# Isotherm and adiabat bounds for a through-silicon via

## The general statement

Take a prismatic cell, $0\le z\le H$, of cross-section $A$, with isothermal end faces and adiabatic sides. Conduction is steady, has no sources and obeys Fourier's law with a positive, scalar, temperature-independent conductivity $k(x,y,z)$. A liner is modelled as a sheet of zero thickness parallel to $z$, which passes a heat flux $h$ times the temperature jump across it.

The conductance $G$ is the heat flow per unit temperature difference between the faces. Scale the temperature to $\theta=1$ at $z=0$ and $\theta=0$ at $z=H$. For any trial field with these end values and a jump $[\theta]$ at the liner, define

$$D=\int k|\nabla\theta|^2\,dV+\int_{\rm liner}h[\theta]^2\,dS .$$

For the true field, integration by parts gives $D=G$. Adding a correction that vanishes on the faces adds a non-negative term, because heat conservation removes the cross term. Hence $D\ge G$.

For any trial flow $\mathbf j$ that conserves heat, does not cross the sides and carries unit total flow between the faces, define

$$W=\int\frac{|\mathbf j|^2}{k}\,dV+\int_{\rm liner}\frac{j_n^2}{h}\,dS ,$$

where $j_n$ is the component normal to the liner. The true flow gives $W=1/G$. A correction carries no net heat between the isothermal faces, so the cross term again vanishes and $W\ge1/G$.

**Predict.** Perfectly conducting planes at every height force $\theta=\theta(z)$. Insulating walls parallel to $z$ force heat along straight columns. Which construction bounds $G$ from above?

The planes do, since they restrict the minimisation of $D$. The walls restrict that of $W$ and bound $1/G$ from above. The restricted minima are those of slices in series and of columns in parallel:

$$G_{\rm adi}=\int\frac{dA}{\int dz/k}\;\le\;G\;\le\;\left(\int\frac{dz}{\int k\,dA}\right)^{-1}=G_{\rm iso}.$$

Neither bound contains $h$: the first trial field has no jump, and the second sends no heat across the liner.

## A model with two nodes

If $k$ depends on $z$ alone, or is independent of $z$, the two bounds are equal. Two columns and two layers are therefore the smallest arrangement that separates them.

Let a square silicon cell of side $p$ hold a metal via of radius $r$ and length $2L$. Each end carries a pad of the same radius, set in an oxide layer; pad and layer have thickness $t$. The liner surrounds via and pads, with $h=k_{\rm ox}/s$ for a nominal thickness $s$. Mirror symmetry makes the midplane isothermal, so treat the half cell, $H=t+L$.

With $A_1=\pi r^2$ and $A_2=p^2-A_1$, the pad, via, oxide layer and silicon have axial conductances

$$a=\frac{k_pA_1}{t},\quad b=\frac{k_mA_1}{L},\quad c=\frac{k_{\rm ox}A_2}{t},\quad d=\frac{k_{\rm Si}A_2}{L}.$$

Choose a trial field uniform across each column and linear in $z$ within each layer. At $z=t$ it equals $\theta_1$ in the metal and $\theta_2$ outside. The liner jump falls linearly to zero toward both faces, so its mean square is $(\theta_1-\theta_2)^2/3$. Then

$$D=a(1-\theta_1)^2+b\theta_1^2+c(1-\theta_2)^2+d\theta_2^2+g(\theta_1-\theta_2)^2,\qquad g=\frac{2\pi rHh}{3}.$$

This describes a bridge network: two series paths whose middle nodes are joined by $g$.

**Predict.** When does the bridge carry no heat?

Minimising $D$ gives the node balances

$$(a+b+g)\theta_1-g\theta_2=a,\qquad (c+d+g)\theta_2-g\theta_1=c .$$

With $\Sigma=a+b+c+d$ and $\Delta=(a+b)(c+d)+g\Sigma$, their solution is

$$\theta_1=\frac{a(c+d)+g(a+c)}{\Delta},\qquad \theta_2=\frac{c(a+b)+g(a+c)}{\Delta}.$$

Thus $\theta_1-\theta_2=(ad-bc)/\Delta$. For $g>0$ the bridge is idle precisely when $ad=bc$, that is, when $k_p/k_m=k_{\rm ox}/k_{\rm Si}$.

The minimum of $D$ is the network conductance,

$$G_N=b\theta_1+d\theta_2=\frac{ab(c+d)+cd(a+b)+g(a+c)(b+d)}{\Delta}.$$

## Recovering the bounds

**Predict.** What does $G_N$ become when the bridge is cut, and when it is shorted?

Cutting it ($g=0$) inserts the insulating wall. Shorting it ($g\to\infty$) inserts the conducting plane. The limits equal the general slicing integrals for this cell:

$$G_{\rm adi}=\frac{ab}{a+b}+\frac{cd}{c+d},\qquad G_{\rm iso}=\frac{(a+c)(b+d)}{\Sigma}.$$

Subtraction gives

$$G_{\rm iso}-G_{\rm adi}=\frac{(ad-bc)^2}{(a+b)(c+d)\Sigma}\ge0,$$

and the network solution rearranges to

$$G_N=G_{\rm adi}+\frac{g}{g+g_*}\,(G_{\rm iso}-G_{\rm adi}),\qquad g_*=\frac{(a+b)(c+d)}{\Sigma}.$$

The weight $g/(g+g_*)$ lies between 0 and 1, so the network obeys both bounds for every liner. Since $G_N$ is also a trial value of $D$ for the continuous cell,

$$\boxed{G_{\rm adi}\le G\le G_N\le G_{\rm iso}.}$$

All four coincide when $ad=bc$.

## Numbers

Assume $p=20$ µm, $r=5$ µm, $L=25$ µm, $t=1$ µm and $s=0.2$ µm. Assume also $k_p=200$, $k_m=400$ and $k_{\rm ox}=1$ W/(m K). For silicon take the compiled value 130 W/(m K) (Ioffe Institute).

In mW/K, the model has $a$ = 15.7, $b$ = 1.26, $c$ = 0.321, $d$ = 1.67, $g$ = 1.36 and $g_*$ = 1.78. The weight is 0.433. Each conductance defines an effective conductivity on multiplication by $H/p^2$.

| Construction | Half-cell conductance (mW/K) | Effective conductivity (W/(m K)) |
|---|---|---|
| Insulating walls | 1.43 | 93.2 |
| Two-node network | 1.88 | 122 |
| Conducting planes | 2.48 | 161 |

**Predict.** Does this model cell conduct better than a plain silicon block of the same size?

The slicing bounds cannot decide, because silicon's value lies between them. The network does decide: the cell's effective conductivity lies between 93.2 and 122 W/(m K), below that of silicon.

The nominal liner thickness $s$ is varied in the plot of the three effective conductivities, with all other dimensions and conductivities held at the values above. The slicing bounds do not depend on $s$, while the network value falls from the conducting-plane limit toward the insulating-wall limit as a thicker liner weakens the bridge. It drops below silicon's value at $s$ = 0.13 µm, so the network decides the question for the assumed 0.2 µm liner but leaves it open for liners thinner than this crossing.

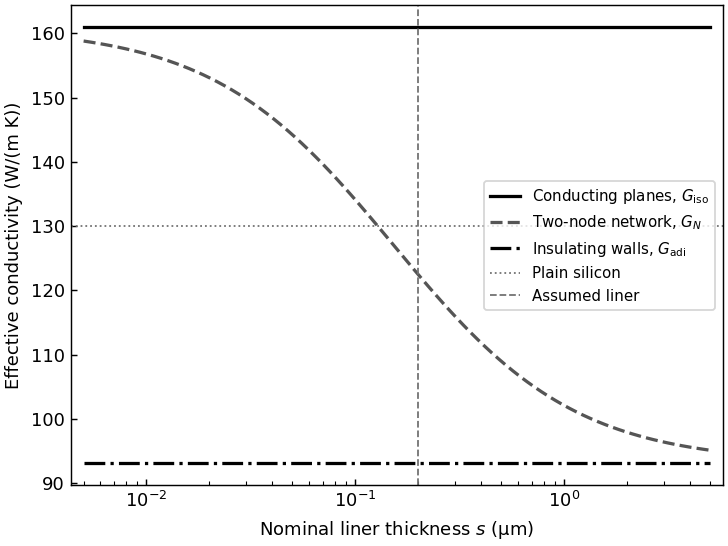

